Electric quadrupole shift in a static field gradient and its cancellation

The gradient of an electric field shifts the sublevels of an atom that has a quadrupole moment, even at a point where the field itself vanishes. To first order the shift is the product of a factor set by the magnetic quantum number and a factor set by the direction of the magnetic field. We derive both factors, show that each has a vanishing average, and evaluate them for a model of the ²D₅/₂, F = 2 level of ¹⁹⁹Hg⁺.

1. Premises and conventions

We use SI units. The electron charge is −e, and angular momenta are measured in units of ħ. ΔE is an energy shift, while E_x, E_y, E_z are components of the electric field.

(P1) The nucleus is fixed at the origin. The external potential Φ is static and its sources lie outside the atom, so ∇²Φ = 0 within it. Across the atom Φ is represented by its Taylor series through second order, and the field −∇Φ vanishes at the origin.

(P2) One fine-structure level, with electronic angular momentum J, is kept, and its coupling to other levels is omitted. The nuclear spin I is 0 or 1/2.

(P3) A uniform static magnetic field of magnitude B points along the unit vector n. The unperturbed Hamiltonian H₀ is that of the free atom, including any hyperfine interaction, plus the Zeeman term. It commutes with the component of the total angular momentum along n, whose eigenvalue is M. The separations of the eigenvalues of H₀ are large compared with the matrix elements of the coupling to the gradient, which we treat in first-order nondegenerate perturbation theory.

(P4) For I = 1/2 the Zeeman energy is small compared with the hyperfine interval. The eigenstates of H₀ are taken at zeroth order in this ratio, as the states |F, M⟩ of the total angular momentum F = J + I.

Two sets of axes appear. Lower-case x, y, z are the principal axes of the gradient. Upper-case X, Y, Z are axes with Z along n. In the lower-case frame n has polar angle β and azimuth α:

n = (sin β cos α, sin β sin α, cos β).

2. Coupling to the gradient

Define the gradient tensor at the origin by

G_ij = ∂E_i/∂x_j = −∂²Φ/∂x_i∂x_j.   (1)

It is symmetric because partial derivatives commute, and traceless because ∇²Φ = 0. It therefore has three orthogonal principal axes and two independent principal values. Choosing z along an axis with a nonzero principal value, we write

G_zz = G = ∂E_z/∂z,   G_xx = −G(1 − η)/2,   G_yy = −G(1 + η)/2.   (2)

The number η measures the asymmetry. An axial gradient has η = 0.

By (P1) the potential is Φ = Φ(0) − ½ Σ_ij G_ij x_i x_j. The constant Φ(0) displaces all states equally and is dropped. Electron k, with coordinates x_ki and distance r_k from the nucleus, has potential energy −eΦ, so the perturbation is

H_Q = (e/2) Σ_k Σ_ij G_ij x_ki x_kj.

Now define the quadrupole operator of the electrons,

Θ_ij = −(e/2) Σ_k (3 x_ki x_kj − r_k² δ_ij),   (3)

which is also symmetric and traceless. When (3) is contracted with G_ij, the δ_ij term multiplies the trace of G_ij and drops out. What remains is −3 times H_Q, so

H_Q = −(1/3) Σ_ij G_ij Θ_ij.   (4)

A full contraction of two tensors has the same form in every Cartesian frame, and we evaluate it in X, Y, Z.

3. First-order shift of a state with definite M

By (P3), ΔE is the expectation value of H_Q in an eigenstate of H₀. A rotation about Z multiplies such a state by a phase, so the tensor of expectation values ⟨Θ_ij⟩ is unchanged by that rotation.

A rotation by π reverses the signs of the XZ and YZ components, so both vanish. A rotation by π/2 reverses the sign of the XY component, which therefore vanishes too, and it exchanges XX with YY, which are therefore equal. The zero trace then gives

⟨Θ_XX⟩ = ⟨Θ_YY⟩ = −½ ⟨Θ_ZZ⟩.

Insert this into (4) and use G_XX + G_YY = −G_ZZ:

ΔE = −(1/3) [G_ZZ − ½(G_XX + G_YY)] ⟨Θ_ZZ⟩ = −½ G_ZZ ⟨Θ_ZZ⟩.   (5)

The component of the gradient along the magnetic field is G_ZZ = Σ_ij n_i G_ij n_j. In the principal frame this reads

G_ZZ = G_xx sin²β cos²α + G_yy sin²β sin²α + G_zz cos²β
     = G [cos²β − ½ sin²β (1 − η cos 2α)].

Replacing sin²β by 1 − cos²β in the term without η gives

G_ZZ = ½ G f,   f = 3cos²β − 1 + η sin²β cos 2α.   (6)

4. Dependence on M without nuclear spin

For I = 0 the states are |J, M⟩. The five independent components of Θ_ij form an irreducible tensor of rank 2. So do those of

T_ij = (3/2)(J_i J_j + J_j J_i) − J(J + 1) δ_ij,

which is symmetric and traceless by construction. By the Wigner–Eckart theorem, two irreducible tensors of the same rank have proportional matrix elements within one level of given J. Hence Θ_ij = C T_ij within the level, with one constant C for all components.

The theorem also requires that J, 2 and J satisfy the triangle rule, that is, J ≥ 1. Levels with J = 0 or 1/2 thus have no first-order quadrupole shift. By the same rule a nucleus with I = 0 or 1/2 has no quadrupole moment, so (4) needs no nuclear term.

For J ≥ 1 we define the quadrupole moment of the level as the expectation value in the state with M = J:

Θ = ⟨J, J| Θ_ZZ |J, J⟩.   (7)

With the sign in (3), Θ is negative if the electron cloud of that state is elongated along Z. Since T_ZZ = 3J_Z² − J(J + 1) has the value J(2J − 1) at M = J, the constant is fixed:

Θ_ij = Θ T_ij / [J(2J − 1)],   ⟨Θ_ZZ⟩ = Θ [3M² − J(J + 1)] / [J(2J − 1)].   (8)

Combining (5), (6) and (8) gives

ΔE = ¼ G Θ f [J(J + 1) − 3M²] / [J(2J − 1)].   (9)

For an axial gradient at angle β to the magnetic field, G = ∂E_z/∂z and f = 3cos²β − 1. The shift is even in M, so it moves the sublevels M and −M by the same amount.

5. Hyperfine levels

Let I = 1/2. The operator Θ_ij does not act on the nuclear spin, so it is also a rank-2 tensor under the rotations generated by F. With (P4), the argument of section 4 can be repeated within one hyperfine level with F ≥ 1:

ΔE = S_M f,   S_M = ¼ G Θ_F [F(F + 1) − 3M²] / [F(2F − 1)].   (10)

Here Θ_F = ⟨F, F| Θ_ZZ |F, F⟩. To express it through Θ, expand |F, F⟩ in product states |m, ↑⟩ and |m, ↓⟩, where m is the eigenvalue of J_Z and the arrow gives the nuclear spin along Z.

For F = J + 1/2 the state is |J, ↑⟩, so Θ_F = Θ.

For F = J − 1/2 it is the combination of |J, ↓⟩ and |J − 1, ↑⟩ that the raising operator J₊ + I₊ annihilates. This operator turns the first state into |J, ↑⟩ and the second into √(2J) |J, ↑⟩. The normalised combination is therefore

|F, F⟩ = [√(2J) |J, ↓⟩ − |J − 1, ↑⟩] / √(2J + 1).   (11)

The two nuclear states are orthogonal, so the expectation value of Θ_ZZ has no cross terms. By (8), the state with m = J contributes Θ. The state with m = J − 1 contributes Θ(J − 3)/J, because 3(J − 1)² − J(J + 1) = (2J − 1)(J − 3). Adding these with the weights from (11),

Θ_F = Θ [2J + (J − 3)/J] / (2J + 1) = Θ (2J + 3)(J − 1) / [J(2J + 1)].   (12)

For J = 5/2 and F = 2 this gives Θ_F = (4/5)Θ, and (10) becomes

ΔE = (1/5) G Θ (1 − M²/2) f.   (13)

The sublevels M = 0, ±1, ±2 are shifted in the ratio 1 : 1/2 : −1. In particular M = 0, which has no linear Zeeman shift, has a quadrupole shift.

6. Cancellation

Three orthogonal field directions. Apply the magnetic field in turn along three orthogonal unit vectors n₁, n₂, n₃, keeping its magnitude and the gradient fixed. The free atom is isotropic, so turning the field turns the eigenstates of H₀ with it. The unperturbed energy and ⟨Θ_ZZ⟩ of a given sublevel are then the same in all three settings, and (5) varies through G_ZZ alone. An orthonormal basis obeys Σ_a n_ai n_aj = δ_ij, so

Σ_a G_ZZ(n_a) = Σ_ij G_ij Σ_a n_ai n_aj = Σ_i G_ii = 0,

and hence

ΔE(n₁) + ΔE(n₂) + ΔE(n₃) = 0.   (14)

The mean of the three energies is the eigenvalue of H₀, with its Zeeman energy included. The proof uses (P1) to (P3) and holds for any η and any orientation of the three vectors, so the principal axes need not be known.

Orthogonality is needed for this step. Take η = 0 and let the polar angle of n₃ be β₃ + δ instead of β₃, with n₁ and n₂ unchanged. Since f = (1 + 3cos 2β)/2, the third value of f changes by −3 sin δ sin(2β₃ + δ). The mean of the three shifts becomes

ΔE_mean = −S_M sin δ sin(2β₃ + δ).   (15)

All sublevels at one field direction. The sum of M² from M = −F to F is F(F + 1)(2F + 1)/3. Over the 2F + 1 sublevels, the term 3M² in (10) therefore adds up to the same total as the term F(F + 1), and

Σ_M ΔE = 0.   (16)

This holds for any n and η under (P1) to (P4), and for (9) with J in place of F. The linear Zeeman shift is proportional to M and cancels in the same sum. Any part of the unperturbed energy that is even in M enters the mean with its average value.

A single direction. For η = 0, the factor f vanishes at cos²β = 1/3, that is, at β = 54.7°. At this angle the first-order shift is zero for every M.

7. Numerical illustration

Take a model ion with the quantum numbers of the ²D₅/₂, F = 2 level of ¹⁹⁹Hg⁺, namely J = 5/2 and I = 1/2. Its unperturbed Hamiltonian is

H₀ = (hν_hf/3) I·J + g_J μ_B B J_Z,

where μ_B is the Bohr magneton and the nuclear Zeeman term is omitted. The product I·J equals 5/4 for F = 3 and −7/4 for F = 2, so ν_hf is the hyperfine interval.

We assume Θ = −0.5 e a₀², with a₀ the Bohr radius, together with g_J = 1.2 and ν_hf = 1 GHz. These are round model parameters, and the results below belong to the model. The applied fields are an axial gradient G = 1000 V/cm² and a magnetic field B = 0.01 mT.

First check the premises. In the state (11), ⟨J_Z⟩ = J − 1/(2J + 1) = 7/3 at M = 2. The Wigner–Eckart theorem for a vector then gives ⟨J_Z⟩ = (7/6)M throughout F = 2. Adjacent sublevels are separated by

ν_Z = (7/6) g_J μ_B B/h = 196 kHz.

The quadrupole coupling has the scale |GΘ|/h = 3.39 Hz. The ratio |GΘ|/(hν_Z) is 1.7 × 10⁻⁵ and the ratio ν_Z/ν_hf is 2.0 × 10⁻⁴. Both are small, as (P3) and (P4) require.

By (13) the frequency shift is ΔE/h = ν₀ (1 − M²/2) f, with

ν₀ = GΘ/(5h) = −0.677 Hz.

A level with J = 1/2 is not shifted, so this is also the quadrupole shift of a transition to F = 2 from a lower ²S₁/₂ level.

In the principal frame choose the orthonormal directions

n₁ = (2, 3, 6)/7,   n₂ = (−6, −2, 3)/7,   n₃ = (3, −6, 2)/7.

The shifts ΔE/h, in Hz, are:

Direction | β | f | M = 0 | M = ±1 | M = ±2
n₁ | 31.0° | 1.204 | -0.815 | -0.408 | 0.815
n₂ | 64.6° | -0.449 | 0.304 | 0.152 | -0.304
n₃ | 73.4° | -0.755 | 0.511 | 0.256 | -0.511

Up to rounding, each column of shifts adds to zero, as (14) requires. The shifts in each row add to zero when the last two entries are counted twice, as (16) requires.

The shifts of all sublevels pass through zero together at β = 54.7° and change sign there, keeping the ratio 1 : 1/2 : −1 for M = 0, ±1, ±2 on either side. The curves show (13) as a function of β for the axial gradient G = 1000 V/cm² and Θ = −0.5 e a₀², and the points are the entries of the table. On each curve the point for n₁, to the left of the zero, balances the sum of those for n₂ and n₃, to its right.

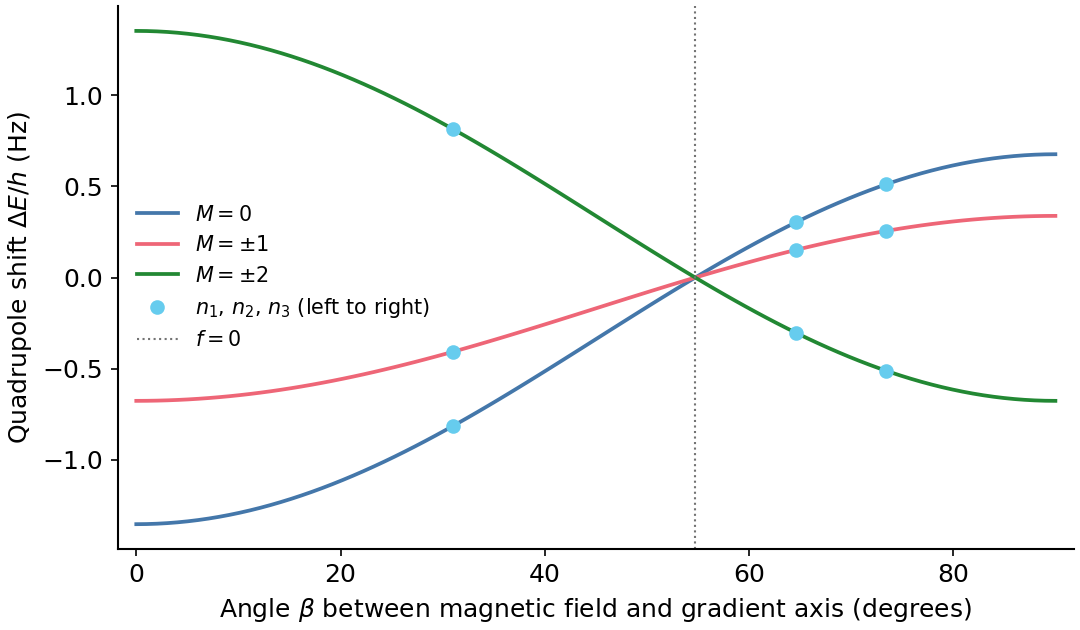

To test the perturbative treatment, we diagonalise H₀ + H_Q in all twelve states of F = 2 and F = 3, with H_Q built from (4) and the operator in (8), and subtract the eigenvalues of H₀. Over the five F = 2 sublevels and the three directions, the largest relative difference from (13) is 1 × 10⁻⁴.

Finally, let the polar angle of n₃ be too large by δ = 1°. By (15), the three-direction mean for M = 0 is then 0.0063 Hz instead of zero. Its magnitude is 0.77 percent of that of the shift with the field along n₁.